# Trapped holes and the lifetime slope of a thick gate oxide

**Conventions for all problems.** An oxide of thickness $d$ and permittivity $\varepsilon$ carries electrons from the cathode at $x=0$ to the anode at $x=d$. Fields and current densities are magnitudes, and $q>0$ is the elementary charge. The oxide voltage $V$ is held fixed, and $E=V/d$ is the mean field. Hole traps of areal density $N$ lie in a thin sheet at distance $x_t$ from the cathode, and $L=d-x_t$ is the path from the sheet to the anode. Trapped holes, of areal density $p$, are the sole space charge in the oxide.

## Problem 1: Hole current at the trap sheet

Electrons create no pairs between cathode and sheet. Beyond the sheet each electron creates $\alpha\,dx$ electron–hole pairs in a length $dx$, with $\alpha$ taken at the mean field $E$. Holes create no pairs, and the anode injects no holes. Find the hole current density $J_p$ that reaches the sheet when the cathode injects the electron current density $J$.

### Solution

Since no pairs arise before the sheet, the electron current there is $J$. Beyond it,

$$\frac{dJ_n}{dx}=\alpha J_n,\qquad J_n(d)=J\,e^{\alpha L}.$$

Every electron added to the current leaves one hole, which drifts towards the cathode. The hole current at the sheet is therefore

$$J_p=J_n(d)-J=J\left(e^{\alpha L}-1\right).$$

For $\alpha L\ll1$ the exponential is expanded to first order:

$$J_p=\alpha(E)\,L\,J.$$

For $x_t\ll d$ this becomes $J_p=\alpha d J$.

## Problem 2: Balance of capture and recombination

An empty trap captures a passing hole with cross-section $\sigma_p$. A filled trap captures a passing electron with cross-section $\sigma_r$, which annihilates the hole and leaves the trap empty. Both $\sigma_pN$ and $\sigma_rN$ are much smaller than one, so all traps see the same fluxes. The traps are empty at first. Find $p$ as a function of the injected charge per area $Q=\int J\,dt$, with $J_p=\alpha LJ$.

### Solution

The hole flux is $\alpha LJ/q$ and the electron flux is $J/q$. Hence

$$\frac{dp}{dt}=\frac{J}{q}\left[\sigma_p\alpha L\,(N-p)-\sigma_r\,p\right].$$

Division by $dQ/dt=J$ removes the current:

$$\frac{dp}{dQ}=\frac{\sigma_p\alpha L\,N}{q}-\frac{\sigma_p\alpha L+\sigma_r}{q}\,p .$$

This linear equation with $p(0)=0$ has the solution

$$p(Q)=p_\infty\left(1-e^{-Q/Q_0}\right),\qquad Q_0=\frac{q}{\sigma_p\alpha L+\sigma_r},$$

$$p_\infty=\frac{N}{1+\sigma_r/(\sigma_p\alpha L)} .$$

The solution holds even if $J$ changes with time, because $\alpha$ is fixed by $E$ and the equation in $Q$ does not contain $J$. For $x_t\ll d$, $L$ may be replaced by $d$ in both results.

## Problem 3: The onset field and its dependence on thickness

Let $\alpha(E)=\alpha_0e^{-H/E}$, with constants $\alpha_0$ and $H$, and let $\alpha_0L\sigma_p>\sigma_r$. Define the onset field $E_\mathrm{on}$ as the mean field at which half of the traps are filled in the steady state.

(a) Find $E_\mathrm{on}$ and its change with $L$.

(b) Write the steady filling $s=p_\infty/N$ in terms of $E_\mathrm{on}$, and find $ds/dE$.

### Solution

**(a)** Half filling requires $\sigma_p\alpha L=\sigma_r$. Taking the logarithm gives

$$E_\mathrm{on}=\frac{H}{\ln(\alpha_0L\sigma_p/\sigma_r)},\qquad
\frac{dE_\mathrm{on}}{dL}=-\frac{E_\mathrm{on}^2}{HL}.$$

The derivative is negative, so a thicker oxide has a lower onset field at equal $x_t$ and equal trap parameters.

**(b)** From the definition of the onset, $\sigma_r/(\sigma_p\alpha L)=e^{H/E-H/E_\mathrm{on}}$. Therefore

$$s(E)=\frac{1}{1+e^{H/E-H/E_\mathrm{on}}},\qquad \frac{ds}{dE}=\frac{H}{E^2}\,s(1-s).$$

Dropping the 1 in the denominator gives the bound $s<e^{-(H/E-H/E_\mathrm{on})}$. Below the onset this bound falls exponentially as $1/E$ grows.

## Problem 4: Cathode field and current

(a) Find the rise $\Delta E$ of the cathode field caused by $p$ trapped holes per area at fixed $V$.

(b) The injected current follows the Fowler–Nordheim law $J=AE_c^2e^{-B/E_c}$, where $E_c$ is the cathode field and $A$ and $B$ are constants. The barrier is triangular, and the tunnelling path ends before the trap sheet. Find the factor by which the trapped holes multiply the current, and its form for small $\Delta E$.

### Solution

**(a)** Let $E_a$ be the field between sheet and anode. Gauss's law at the positive sheet and the fixed voltage give

$$E_c-E_a=\frac{qp}{\varepsilon},\qquad E_cx_t+E_aL=V.$$

Eliminating $E_a$ yields

$$E_c=E+\Delta E,\qquad \Delta E=\frac{qp}{\varepsilon}\,\frac{L}{d}.$$

**(b)** With $J_0=AE^2e^{-B/E}$ for empty traps,

$$\ln\frac{J}{J_0}=\frac{B\,\Delta E}{E(E+\Delta E)}+2\ln\left(1+\frac{\Delta E}{E}\right).$$

To first order in $\Delta E$,

$$\frac{J}{J_0}\simeq\exp\left[\frac{(B+2E)\,\Delta E}{E^2}\right].$$

For $B\gg2E$ the exponent reduces to $B\,\Delta E/E^2$.

## Problem 5: Lifetime and its slope

Breakdown occurs when the injected charge per area reaches a value $Q_\mathrm{BD}$ that does not depend on the field.

(a) Find the lifetime $t$ for $Q_\mathrm{BD}\gg Q_0$.

(b) Find the slope $\gamma=-d\ln t/dE$ and compare it with the slope $\gamma_0$ for empty traps.

(c) Determine, to first order in the field rise, where the trapped holes steepen the lifetime curve. Take $E_\mathrm{on}<H/4$.

### Solution

**(a)** Since $dt=dQ/J$,

$$t=\int_0^{Q_\mathrm{BD}}\frac{dQ}{J(Q)} .$$

The field rise approaches its final value as $e^{-Q/Q_0}$. The difference between $1/J$ and its final value $1/J_\infty$ is then bounded by a constant times $e^{-Q/Q_0}$, and its integral is bounded by that constant times $Q_0$. For $Q_\mathrm{BD}\gg Q_0$ the leading term is

$$t=\frac{Q_\mathrm{BD}}{J_\infty}.$$

**(b)** Let $E_N=qNL/(\varepsilon d)$ be the field rise for completely filled traps. The steady cathode field is $E_c=E+E_Ns(E)$. Differentiating $\ln J_\infty$ with the result for $ds/dE$ gives

$$\gamma=\frac{B+2E_c}{E_c^2}\left[1+\frac{E_NH}{E^2}\,s(1-s)\right],\qquad \gamma_0=\frac{B+2E}{E^2}.$$

The two factors compete: the larger cathode field lowers the first one, while the growth of the filling with $E$ raises the second.

**(c)** To first order in $E_N$, $\ln(J_\infty/J_0)=(B+2E)E_Ns/E^2$. Its derivative is the excess slope:

$$\gamma-\gamma_0\simeq E_Ns\left[\frac{(B+2E)H(1-s)}{E^4}-\frac{2(B+E)}{E^3}\right].$$

The excess is positive when

$$1-s>\frac{2E}{H}\,\frac{B+E}{B+2E}.$$

The left side falls with $E$ and the right side rises, so the excess changes sign at one field $E_\times$. At and below the onset the left side is at least $1/2$, while the right side is smaller than $2E/H<1/2$. Hence $E_\times>E_\mathrm{on}$.

The lifetime curve is steepened below $E_\times$. Far below $E_\mathrm{on}$ the excess vanishes exponentially with $s$, so the steepening becomes appreciable on approaching the thickness-dependent onset. Above $E_\times$ the lifetime is still shortened, but its slope is smaller than that for empty traps.

## Problem 6: Deposited SiO₂ on n-GaN

A MOS capacitor with deposited SiO₂ on n-GaN is held at 300 K with a positive gate. Electrons accumulate in the GaN, which is the cathode. The oxide thickness is 100 nm. The following oxide and interface parameters are assumed, and the results are those of this model:

| Assumed parameter | Value |
|---|---|
| sheet distance $x_t$ | 5 nm |
| ionisation prefactor $\alpha_0$ | 3 × 10⁶ cm$^{-1}$ |
| ionisation field $H$ | 8 V/nm |
| hole capture $\sigma_p$ | 10⁻¹⁴ cm$^2$ |
| recombination $\sigma_r$ | 2 × 10⁻¹⁷ cm$^2$ |
| trap density $N$ | 2 × 10¹² cm$^{-2}$ |
| relative permittivity of the oxide | 3.9 |
| electron barrier $\Phi$ | 2.5 eV |
| tunnelling mass $m$ in electron masses | 0.5 |
| charge to breakdown $Q_\mathrm{BD}$ | 1 C/cm$^2$ |

(a) Find $E_\mathrm{on}$, and repeat for an oxide of 50 nm with the same other parameters.

(b) Find $B$ and $E_N$. Tabulate the filling, the current factor and the slopes at mean fields of 0.6, 0.7, 0.9 and 1.1 V/nm.

(c) Find $E_\times$, and the field at which the full slopes $\gamma$ and $\gamma_0$ are equal.

(d) At 0.9 V/nm, find $Q_0$ and check the steady-state formula for the lifetime.

(e) At the same mean field, find the rise of the field on the GaN side of the interface. The $c$ axis is normal to the interface, and the interface charge, polarisation charge included, stays fixed.

### Solution

**(a)** The path is $L=$ 95.0 nm, and the onset field is

$E_\mathrm{on}=$ 0.836 V/nm.

The oxide of 50 nm has $E_\mathrm{on}=$ 0.907 V/nm. At 0.7 V/nm its steady filling is 0.0684, compared with 0.134 in the thicker oxide.

**(b)** For the triangular barrier the WKB exponent is

$$\frac{B}{E_c}=\frac{2}{\hbar}\int_0^{\Phi/(qE_c)}\sqrt{2m(\Phi-qE_cx)}\,dx,\qquad B=\frac{4\sqrt{2m}\,\Phi^{3/2}}{3\hbar q}.$$

This gives $B=$ 19.1 V/nm. The field rise for full traps is $E_N=$ 0.0882 V/nm. At the lowest mean field the tunnelling path without trapped holes is 4.17 nm, which is shorter than $x_t$. Trapped holes raise $E_c$ and shorten it further.

| $E$ (V/nm) | $\alpha L$ | $s$ | $J_\infty/J_0$ | $\gamma_0$ (nm/V) | $\gamma$ (nm/V) |
|---|---|---|---|---|---|
| 0.6 | 4.62 × 10⁻⁵ | 0.0226 | 1.12 | 56.4 | 58.4 |
| 0.7 | 3.10 × 10⁻⁴ | 0.134 | 1.63 | 41.8 | 47.3 |
| 0.9 | 0.00393 | 0.663 | 4.13 | 25.8 | 27.3 |
| 1.1 | 0.0198 | 0.908 | 3.74 | 17.6 | 16.2 |

The current factor is also the factor by which the lifetime is shortened. At the three lower fields the curve is steeper than for empty traps; at the highest field it is shallower. The relative excess of the slope is smaller at the lowest field than at the second one.

The expansion of Problem 1 is least accurate at the highest field, where $e^{\alpha L}-1$ exceeds $\alpha L$ by 1.0 %.

**(c)** The first-order criterion of Problem 5 gives $E_\times=$ 0.958 V/nm. The full expressions for $\gamma$ and $\gamma_0$ are equal at 0.954 V/nm. Both fields lie above $E_\mathrm{on}$.

The slope ratio $\gamma/\gamma_0$ of the 100 nm oxide is compared with that of the 50 nm oxide as a function of the mean field, with all assumed parameters of the table held fixed. In both oxides the ratio peaks below the onset field and falls through one above it. In the thinner oxide the peak and the crossing lie at higher fields.

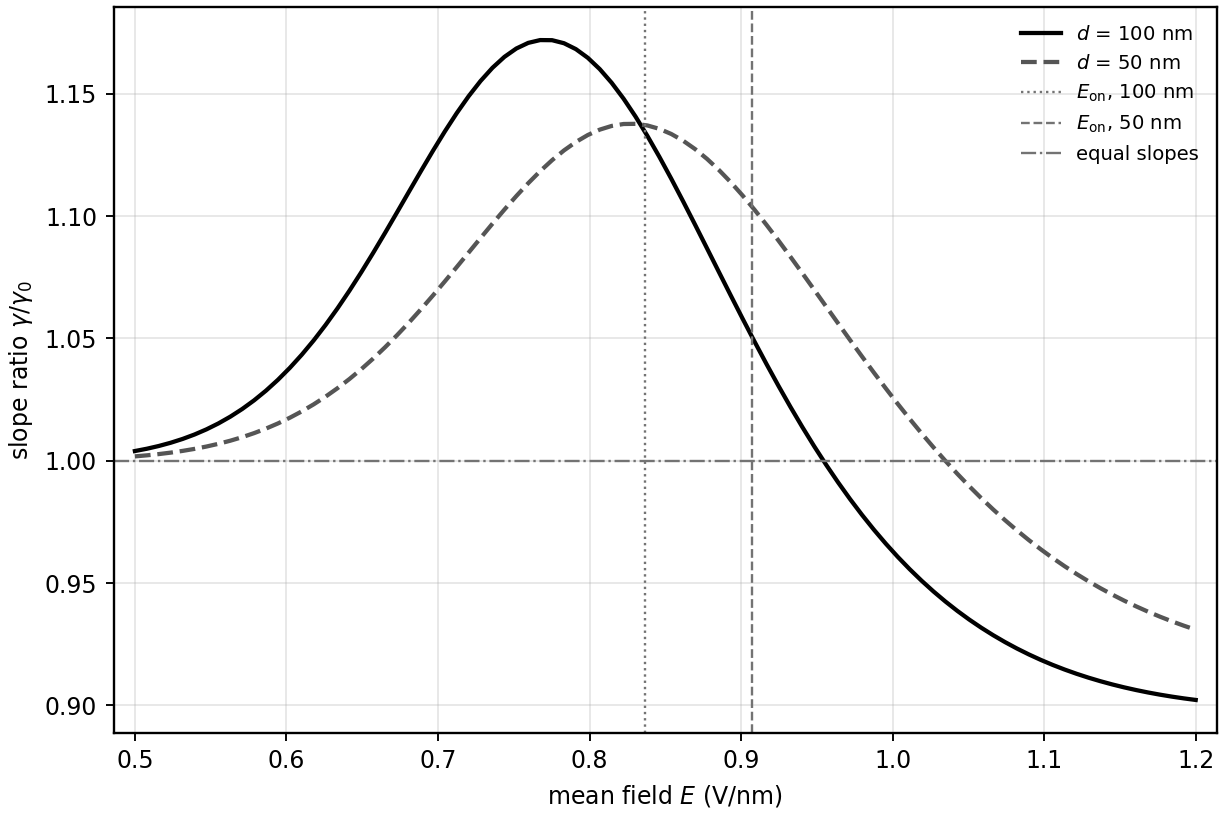

**(d)** The fluence constant is $Q_0=$ 0.00270 C/cm$^2$, so $Q_\mathrm{BD}/Q_0=$ 370. Integrating $dQ/J(Q)$ through the initial filling gives a lifetime of 1.006 times $Q_\mathrm{BD}/J_\infty$. The steady current therefore sets the lifetime to within two per cent.

**(e)** The fixed interface charge cancels from the change in Gauss's law:

$$\varepsilon_\mathrm{GaN}\,\Delta E_\mathrm{GaN}=\varepsilon\,\Delta E.$$

With the compiled static dielectric constant 10.4 of GaN along $c$ (Ioffe Institute), the oxide-side rise of 0.0584 V/nm corresponds to

$\Delta E_\mathrm{GaN}=$ 0.0219 V/nm.

The same change of displacement adds $\varepsilon\,\Delta E/q=p_\infty L/d=$ 1.26 × 10¹² electrons per cm$^2$ to the GaN. The remaining compensating charge, $p_\infty x_t/d$ per area in units of $q$, resides on the gate.